# Constituent strain energy of Al–Cu layers: the assumption of equal elastic constants

## Statement

A coherent stack of thick A and B layers with normal $\mathbf n$ has a strain energy that survives at infinite period and depends on $\mathbf n$. Writing it as a concentration-independent pair interaction $J(\mathbf k)$ assumes that A and B have the same elastic constants. Without this assumption, the energy per volume for $\mathbf n=[001]$ or $[111]$ is

$$E_{CS}(\mathbf n,x)=x(1-x)\,\bar M\eta^2\,\bigl[1+\delta\,(1-2x)+O(\delta^2)\bigr],$$

$$\bar M=\frac{M_A+M_B}{2},\qquad \delta=\frac{M_B-M_A}{M_A+M_B}.$$

The term in $\delta$ is the first correction. It is a three-body interaction, and its strength depends on direction.

**Conventions.** $x$ is the volume fraction of B, and $\eta$ is the linear misfit of B relative to A. Strains are small and elasticity is linear. $M(\mathbf n)$ is defined by the energy density $M e^2$ of a layer with isotropic in-plane strain $e$ and a stress-free normal direction:

$$M=\tfrac92 B\,q,\qquad q=1-\frac{B}{C_{11}+\gamma\Delta},\qquad \Delta=C_{44}-\tfrac12(C_{11}-C_{12}),$$

with $B=(C_{11}+2C_{12})/3$ and $\gamma=0,\,1,\,\tfrac43$ for $[001]$, $[110]$, $[111]$.

## Size for copper layers in aluminium

A Guinier–Preston zone on (001) is modelled here as a laterally infinite Cu layer in Al, thick enough to carry bulk elastic constants. A is Al, B is Cu, and the Cu fraction is $x=$ 0.02. The elastic constants are compiled room-temperature values (Blaschke). A stack with normal $[111]$ serves as comparison.

| Quantity | $[001]$ | $[111]$ |
|---|---|---|
| $M$ of Al (GPa) | 98.8 | 114 |
| $M$ of Cu (GPa) | 115 | 261 |
| $\bar M$ (GPa) | 107 | 187 |
| $\delta$ | 0.0756 | 0.395 |
| First correction $\delta(1-2x)$ (%) | 7.25 | 37.9 |
| Correction to all orders in $\delta$ (%) | 7.21 | 35.9 |

The misfit cancels from these percentages. The correction raises the strain energy for both normals, and by the larger percentage for $[111]$. The energy ratio $E_{CS}[111]/E_{CS}[001]$ is 1.75 with the pair term alone, 2.26 with the first correction and 2.22 to all orders. In this model, unequal elastic constants therefore strengthen the preference for (001) over (111) layers at the stated composition.

## Proof

### 1. Energy of one layer

Coherence fixes the in-plane strain $e$. For the three normals, rotation symmetry about $\mathbf n$ allows the relaxation to be a pure stretch $a$ along $\mathbf n$. The strain is $e\,\mathbf 1+a\,\mathbf n\otimes\mathbf n$, and its energy density is

$$u=\tfrac92Be^2+3Bea+\tfrac12(C_{11}+\gamma\Delta)a^2 .$$

The last coefficient follows from the cubic energy of the strain $\mathbf n\otimes\mathbf n$, which gives $\gamma=4(n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2)$. Setting $\partial u/\partial a=0$ gives $a=-3Be/(C_{11}+\gamma\Delta)$. Insertion gives $u=\tfrac92Bq\,e^2=Me^2$.

### 2. Energy of the stack

Let the common in-plane strain $e$ be measured from unstrained A. For $[001]$ and $[111]$, the fourfold or threefold symmetry about the normal makes the minimising in-plane strain isotropic, so one number $e$ suffices. The stack is free to choose it:

$$E_{CS}=\min_e\bigl[(1-x)M_Ae^2+xM_B(e-\eta)^2\bigr].$$

The minimum lies at $e=xM_B\eta/[(1-x)M_A+xM_B]$, hence

$$E_{CS}=\frac{x(1-x)M_AM_B}{(1-x)M_A+xM_B}\,\eta^2 .$$

### 3. Where the assumption enters

Let $c(z)$ be 1 in B and 0 in A, with period $L$ along $\mathbf n$ and Fourier coefficients $c_k=L^{-1}\int_0^L c\,e^{-ikz}dz$. Angle brackets denote the average over a period, so $\langle c\rangle=x$. If $M_A=M_B=M$, the minimum lies at $e=\eta x$, and Parseval's theorem gives

$$E_{CS}=M\eta^2\langle(c-x)^2\rangle=M\eta^2\sum_{k\ne0}|c_k|^2=M\eta^2x(1-x).$$

Comparison with $\sum_{k\neq0}J(\mathbf k)|c_k|^2$ yields

$$J(\mathbf k)\to M(\hat{\mathbf k})\,\eta^2\qquad(\mathbf k\to0).$$

This step needs a common $M$: it must stand in front of the average as a constant.

For $\Delta\neq0$ and $\eta\neq0$ the limit differs between $[001]$ and $[111]$. No value assigned at $\mathbf k=0$ then makes $J$ continuous, so $J$ is non-analytic there.

A finite set of real-space interactions cannot reproduce this energy. As $L\to\infty$ at fixed $x$, the fraction of finite clusters that cross an interface falls as $1/L$. All others lie in pure A or pure B, so their total energy tends to a linear function of $x$. The excess over the pure constituents tends to zero, whereas $E_{CS}>0$ for $0<x<1$ and $\eta\ne0$. This argument holds for clusters of any number of sites and does not need equal elastic constants.

### 4. The first correction

Now let $M(z)=\bar M(1+\delta\sigma)$ with $\sigma=2c-1=\pm1$. The energy is the minimum over $e$ of $\langle M(e-\eta c)^2\rangle$. Because $e$ is stationary at $\delta=0$, its shift does not contribute at first order. The perturbation can be evaluated at $e=\eta x$:

$$E^{(1)}=\bar M\delta\,\eta^2\langle\sigma(c-x)^2\rangle
=\bar M\delta\,\eta^2\bigl[x(1-x)^2-(1-x)x^2\bigr],$$

$$E^{(1)}=\tfrac12(M_B-M_A)\,\eta^2\,x(1-x)(1-2x).$$

With $s=\langle\sigma\rangle=2x-1$, the composition factor is $(s^3-s)/4$. The term $s^3$ is an average over three independently placed sites, which identifies a three-body interaction. A concentration-independent pair interaction gives these stacks an energy at most quadratic in $x$, so it cannot supply the cubic term. At fixed $x$, the same energy can be assigned to a concentration-dependent pair interaction with the limit $\bar M\eta^2[1+\delta(1-2x)]$.

The arithmetic mean $\bar M$ makes the first correction odd under $x\to1-x$. Any other reference modulus that differs from it at order $\delta$ would leave an additional term proportional to $x(1-x)$, which belongs to the pair part.

### 5. The remainder

Substituting $M_{A,B}=\bar M(1\mp\delta)$ into the result of step 2 gives

$$\frac{E_{CS}}{x(1-x)\bar M\eta^2}=\frac{1-\delta^2}{1-\delta(1-2x)}
=1+\delta(1-2x)-\frac{4\delta^2x(1-x)}{1-\delta(1-2x)} .$$

For positive $M_A$ and $M_B$, $-1<\delta<1$ and the last denominator is positive. The first-order formula is therefore an upper bound, and the remainder vanishes as $x\to0$ or $x\to1$.

For $[111]$, the first-order line lies above the result to all orders at every intermediate composition, and the two meet at $x=0$ and $x=1$. The figure shows the strain energy of Cu layers in Al divided by the pair term $x(1-x)\bar M\eta^2$, against the Cu fraction $x$, with $\delta$ fixed at 0.0756 for $[001]$ and 0.395 for $[111]$. For $[001]$ the two results almost coincide.

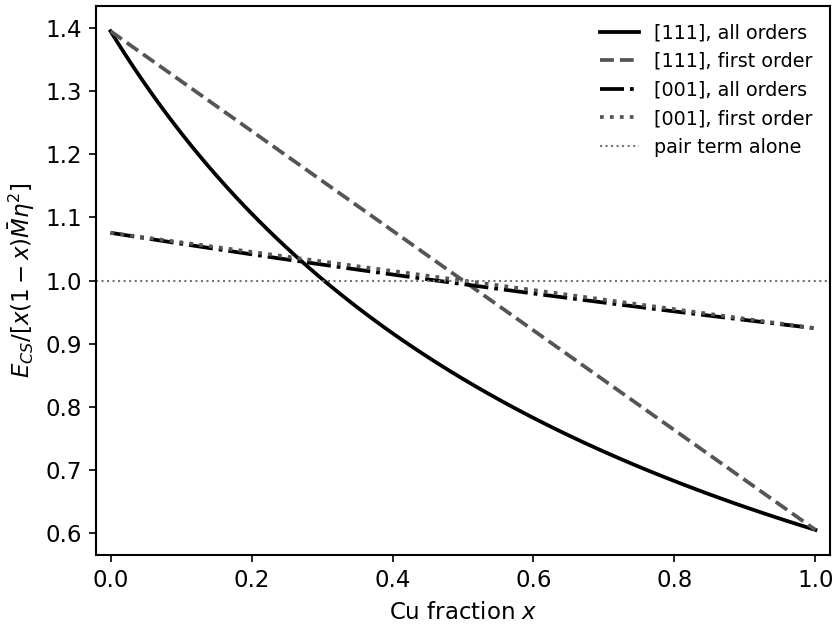

In the dilute limit $x\to0$ the ratio becomes $1+\delta=M_B/\bar M$. The common strain $e$ then tends to zero: the B layers take up the whole misfit, and their modulus alone sets the energy per volume of B. For Cu layers in Al, the dilute-limit corrections are 7.56 % for $[001]$ and 39.5 % for $[111]$.